# A material bound on a two-state optical reflector

Dear colleague,

However you shape a reflector around a phase-change material, the two permittivities of that material limit how far apart its two reflection amplitudes can lie. For amplitudes $r_1,r_2$ and permittivities $\varepsilon_1,\varepsilon_2$ the limit is

$$
F\equiv\frac{|r_1-r_2|^2}{(1-|r_1|^2)(1-|r_2|^2)}\;\le\;\Gamma\equiv\frac{|\varepsilon_1-\varepsilon_2|^2}{4\,\varepsilon_1''\,\varepsilon_2''},
\qquad \varepsilon_j=\varepsilon_j'+i\varepsilon_j''. \tag{1}
$$

The derivation compares the fields of the two states through reciprocity, and then measures each field by the power it loses. It also yields a formula that tells you which part of a given design keeps it below the limit.

## Premises and conventions

Fields are real parts of complex peak amplitudes times $e^{-i\omega t}$, with the same $\omega>0$ in both states. A lossy medium then has $\varepsilon''>0$. The premises are these.

1. The switchable material fills a fixed region $\Omega$. It is linear, local, isotropic and nonmagnetic, with uniform relative permittivity $\varepsilon_1$ in state 1 and $\varepsilon_2$ in state 2. Both $\varepsilon_1''$ and $\varepsilon_2''$ are positive.
2. Everything outside $\Omega$ is the same in both states. It is linear and passive, and its relative permittivity and permeability tensors are symmetric, which makes it reciprocal.
3. Light enters and leaves through one port plane $S$ in a lossless guide, in one propagating mode with real transverse fields $\mathbf e,\mathbf h$. Other modes have zero amplitude on $S$.
4. The rest of the boundary of the device volume $V$ carries no flux of $\mathbf E\times\mathbf H$, for either state, for products of the two states, or with one factor conjugated. A perfectly conducting wall satisfies this, because the tangential electric field vanishes there. So do the side faces of a laterally uniform stack at normal incidence in one linear polarisation, because $\mathbf E\times\mathbf H$ is then parallel to those faces.

With unit incident amplitude, the transverse fields on the port plane are

$$
\mathbf E_j=(1+r_j)\,\mathbf e,\qquad \mathbf H_j=(1-r_j)\,\mathbf h,\qquad
P_0=\tfrac12\int_S(\mathbf e\times\mathbf h)\cdot\mathbf n\,dA>0, \tag{2}
$$

where $\mathbf n$ points into the device and $P_0$ is the incident power. The minus sign in $\mathbf H_j$ expresses the reversed direction of the reflected wave.

## Step 1: the difference of the reflections

In $\Omega$, Maxwell's equations for state $j$ read

$$
\nabla\times\mathbf E_j=i\omega\mu_0\mathbf H_j,\qquad
\nabla\times\mathbf H_j=-i\omega\varepsilon_0\varepsilon_j\mathbf E_j .
$$

Use $\nabla\cdot(\mathbf A\times\mathbf B)=\mathbf B\cdot\nabla\times\mathbf A-\mathbf A\cdot\nabla\times\mathbf B$ on each of two products:

$$
\nabla\cdot(\mathbf E_1\times\mathbf H_2)=i\omega\mu_0\,\mathbf H_1\cdot\mathbf H_2+i\omega\varepsilon_0\varepsilon_2\,\mathbf E_1\cdot\mathbf E_2,
$$

$$
\nabla\cdot(\mathbf E_2\times\mathbf H_1)=i\omega\mu_0\,\mathbf H_1\cdot\mathbf H_2+i\omega\varepsilon_0\varepsilon_1\,\mathbf E_1\cdot\mathbf E_2 .
$$

Their difference is

$$
\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)
=-i\omega\varepsilon_0(\varepsilon_1-\varepsilon_2)\,\mathbf E_1\cdot\mathbf E_2 . \tag{3}
$$

Outside $\Omega$ the right side is zero: the tensors are the same in both states, and their symmetry makes the two electric terms equal and the two magnetic terms equal.

Now integrate over $V$. Tangential $\mathbf E$ and $\mathbf H$ are continuous at internal interfaces, so the fluxes from the two sides of each interface cancel. By premise 4 only the port remains, and its outward normal is $-\mathbf n$. Equation (2) gives the outward flux

$$
-2P_0\big[(1+r_1)(1-r_2)-(1+r_2)(1-r_1)\big]=-4P_0(r_1-r_2).
$$

Equating this to the volume integral of (3) gives

$$
r_1-r_2=\frac{i\omega\varepsilon_0}{4P_0}(\varepsilon_1-\varepsilon_2)\int_\Omega\mathbf E_1\cdot\mathbf E_2\,dV . \tag{4}
$$

Neither field is conjugated here. No perturbation expansion has been made: $\mathbf E_1$ and $\mathbf E_2$ are the full fields of their own states, so (4) holds for a permittivity change of any size.

## Step 2: the price in absorbed power

The net power entering through the port is

$$
\tfrac12\,\mathrm{Re}\int_S(\mathbf E_j\times\mathbf H_j^*)\cdot\mathbf n\,dA
=P_0\,\mathrm{Re}\big[(1+r_j)(1-r_j^*)\big]=P_0(1-|r_j|^2),
$$

because $(1+r_j)(1-r_j^*)=1-|r_j|^2+(r_j-r_j^*)$ and the last bracket is imaginary.

Inside $\Omega$ the same vector identity gives

$$
\nabla\cdot(\mathbf E_j\times\mathbf H_j^*)=i\omega\mu_0|\mathbf H_j|^2-i\omega\varepsilon_0\varepsilon_j^*|\mathbf E_j|^2 .
$$

The first term is imaginary, and the real part of the second is $-\omega\varepsilon_0\varepsilon_j''|\mathbf E_j|^2$. The switchable material therefore absorbs

$$
A_j=\tfrac12\,\omega\varepsilon_0\varepsilon_j''\,I_j,\qquad I_j=\int_\Omega|\mathbf E_j|^2\,dV .
$$

Let $Q_j$ be the power absorbed by everything else. Passivity means $Q_j\ge0$, so energy conservation gives

$$
P_0(1-|r_j|^2)=A_j+Q_j\ge A_j,
\qquad\text{hence}\qquad
I_j\le\frac{2P_0(1-|r_j|^2)}{\omega\varepsilon_0\varepsilon_j''} . \tag{5}
$$

## Step 3: the bound

The Cauchy–Schwarz inequality, applied to the vector fields $\mathbf E_1^*$ and $\mathbf E_2$, states

$$
\left|\int_\Omega\mathbf E_1\cdot\mathbf E_2\,dV\right|^2\le I_1I_2 . \tag{6}
$$

Take the squared modulus of (4), insert (6), and then insert (5) for each state:

$$
|r_1-r_2|^2\le\left(\frac{\omega\varepsilon_0}{4P_0}\right)^2|\varepsilon_1-\varepsilon_2|^2
\left(\frac{2P_0}{\omega\varepsilon_0}\right)^2
\frac{(1-|r_1|^2)(1-|r_2|^2)}{\varepsilon_1''\varepsilon_2''} .
$$

The frequency and the incident power cancel, and the numerical factor is $4/16=1/4$:

$$
|r_1-r_2|^2\le\Gamma\,(1-|r_1|^2)(1-|r_2|^2). \tag{7}
$$

If both states absorb, division gives (1). If one state has $|r_j|=1$, then (7) gives $r_1=r_2$: a state that absorbs nothing has no field in the switchable material, and switching cannot be seen from the port.

The shape of $\Omega$ and the surrounding structure entered through the fields alone, and (5) and (6) hold for all fields allowed by the premises. This is why $\Gamma$ contains no geometry.

## Where a design loses ground

Keep the two inequalities as factors instead of discarding them. For $I_1,I_2>0$ define

$$
\eta_j=\frac{A_j}{P_0(1-|r_j|^2)},\qquad
C=\frac{\left|\int_\Omega\mathbf E_1\cdot\mathbf E_2\,dV\right|^2}{I_1I_2} .
$$

Here $\eta_j$ is the share of the absorbed power that goes into the switchable material, and $C$ measures how closely $\mathbf E_2$ matches $\mathbf E_1^*$ in $\Omega$, up to a constant factor. Substituting $I_j=2P_0\eta_j(1-|r_j|^2)/(\omega\varepsilon_0\varepsilon_j'')$ into the squared modulus of (4) gives the equality

$$
F=\Gamma\,\eta_1\,\eta_2\,C,\qquad 0<\eta_j\le1,\quad 0\le C\le1 . \tag{8}
$$

A design reaches the limit when all absorption takes place in the switchable material and $\mathbf E_2$ is proportional to $\mathbf E_1^*$ throughout $\Omega$.

A lumped circuit shows that both conditions can be met. Let the material fill a parallel-plate capacitor without fringe field, in parallel with a lossless susceptance. With admittances divided by that of the port, the load is

$$
y_j=-ib\,\varepsilon_j+ix=b\,\varepsilon_j''+i(x-b\,\varepsilon_j'),\qquad r_j=\frac{1-y_j}{1+y_j},
$$

where $b>0$ is set by the empty capacitor and the real number $x$ by the susceptance. Direct algebra gives

$$
r_1-r_2=\frac{2(y_2-y_1)}{(1+y_1)(1+y_2)},\qquad
1-|r_j|^2=\frac{4\,\mathrm{Re}\,y_j}{|1+y_j|^2},
$$

and therefore

$$
F=\frac{|y_1-y_2|^2}{4\,\mathrm{Re}\,y_1\,\mathrm{Re}\,y_2}
=\frac{b^2|\varepsilon_1-\varepsilon_2|^2}{4b^2\varepsilon_1''\varepsilon_2''}=\Gamma .
$$

Within this circuit model the limit is attained for every $b$ and $x$, so the factor $1/4$ cannot be lowered there.

## Two modulators

**On–off switching.** Suppose state 2 is dark, $r_2=0$. Then (7) reads $|r_1|^2\le\Gamma(1-|r_1|^2)$, or

$$
|r_1|^2\le\frac{\Gamma}{1+\Gamma} . \tag{9}
$$

The circuit attains this with $b=1/\varepsilon_2''$ and $x=\varepsilon_2'/\varepsilon_2''$, which give $y_2=1$ and thus $r_2=0$.

**Phase reversal.** Suppose $r_2=-r_1$, with reflectance $R=|r_1|^2<1$ in both states. Then (7) reads $4R\le\Gamma(1-R)^2$. The quotient $4R/(1-R)^2$ grows with $R$ on $0\le R<1$, so the largest $R$ satisfies the equality. Taking the square root with $\rho=\sqrt R$ gives $\sqrt\Gamma\,\rho^2+2\rho-\sqrt\Gamma=0$, whose positive root is $\rho=(\sqrt{1+\Gamma}-1)/\sqrt\Gamma$. Since $\Gamma=(\sqrt{1+\Gamma}-1)(\sqrt{1+\Gamma}+1)$, squaring yields

$$
R\le\frac{\sqrt{1+\Gamma}-1}{\sqrt{1+\Gamma}+1} . \tag{10}
$$

The circuit attains this too. The condition $r_2=-r_1$ is equivalent to $y_1y_2=1$. Choose

$$
x=b\,\frac{\varepsilon_1'\varepsilon_2''+\varepsilon_2'\varepsilon_1''}{\varepsilon_1''+\varepsilon_2''},\qquad
\tau=\frac{\varepsilon_2'-\varepsilon_1'}{\varepsilon_1''+\varepsilon_2''} .
$$

Then $y_1=b\varepsilon_1''(1+i\tau)$ and $y_2=b\varepsilon_2''(1-i\tau)$, and the product is 1 for $b=[\varepsilon_1''\varepsilon_2''(1+\tau^2)]^{-1/2}$.

## A Ge$_2$Sb$_2$Te$_5$ reflector at 1550 nm

Take a model Ge$_2$Sb$_2$Te$_5$ film of thickness $d=$ 50 nm on a perfect mirror, lit from vacuum at normal incidence. The complex refractive indices $N=n+ik$ are assumed: $n=$ 4 and $k=$ 0.1 in the amorphous state (a), $n=$ 7 and $k=$ 1 in the crystalline state (c). All results below belong to this model film.

With $k_0=2\pi/\lambda$, let $s=k_0(d-z)$ be the scaled distance from the mirror, where $z$ runs from the front face into the film. The electric field vanishes at the mirror, so it is proportional to $\sin(Ns)$. Faraday's law makes the magnetic field, multiplied by the vacuum impedance, equal to $i\,dE/ds$, which is proportional to $iN\cos(Ns)$. At the front face $s=u=k_0d$, the ratio of the two is

$$
\zeta=\frac{1+r}{1-r}=-\frac{i\tan(Nu)}{N},\qquad r=\frac{\zeta-1}{\zeta+1} . \tag{11}
$$

With $\varepsilon=N^2$ this gives:

| State | $\varepsilon'$ | $\varepsilon''$ | Reflectance $\lvert r\rvert^2$ |
|---|---|---|---|
| amorphous | 16.0 | 0.800 | 0.985 |
| crystalline | 48 | 14 | 0.238 |

The permittivities alone set the limit $\Gamma=$ 26.76. The film, through (11), has $F=$ 26.63.

The mirror absorbs nothing, so $\eta_a=\eta_c=1$, and (8) assigns the whole shortfall to the field overlap, $C=$ 0.9949. With these two permittivities, no other geometry within the premises can raise $F$ by more than a factor of $1/C=$ 1.005.

By (8), a change of film thickness on the lossless mirror can alter $F$ only through the overlap $C$, while $\Gamma$ stays fixed. The plot shows $F$ from (11) against $d$, with the wavelength held at 1550 nm and the refractive indices of both states unchanged. Thin films lie close to the limit, and towards the thick end of the range $F$ drops well below it.

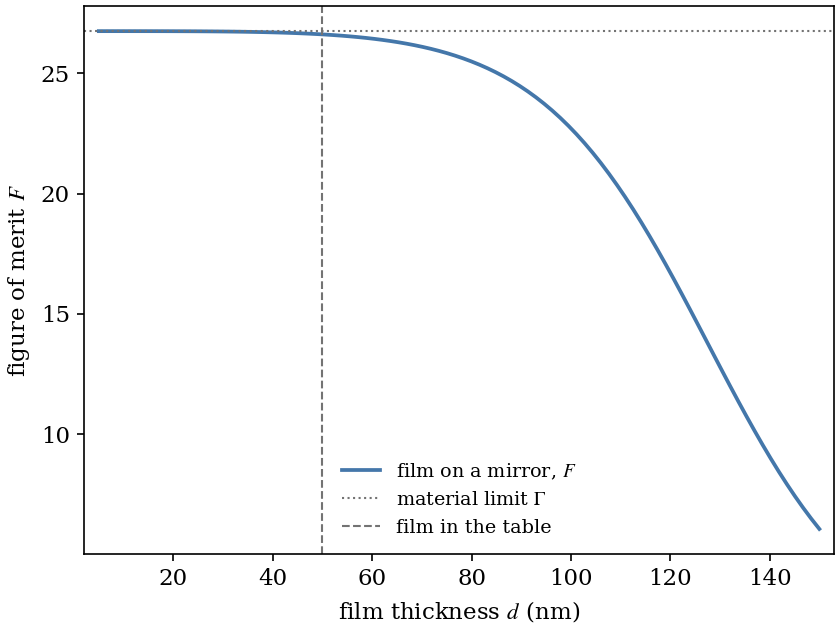

What a new geometry can still change is where the two reflections lie. If you want the crystalline state dark, (9) caps the amorphous reflectance at 0.964. If you want a phase reversal at equal reflectance, (10) caps that reflectance at 0.681. To move either cap, you must change the permittivities themselves.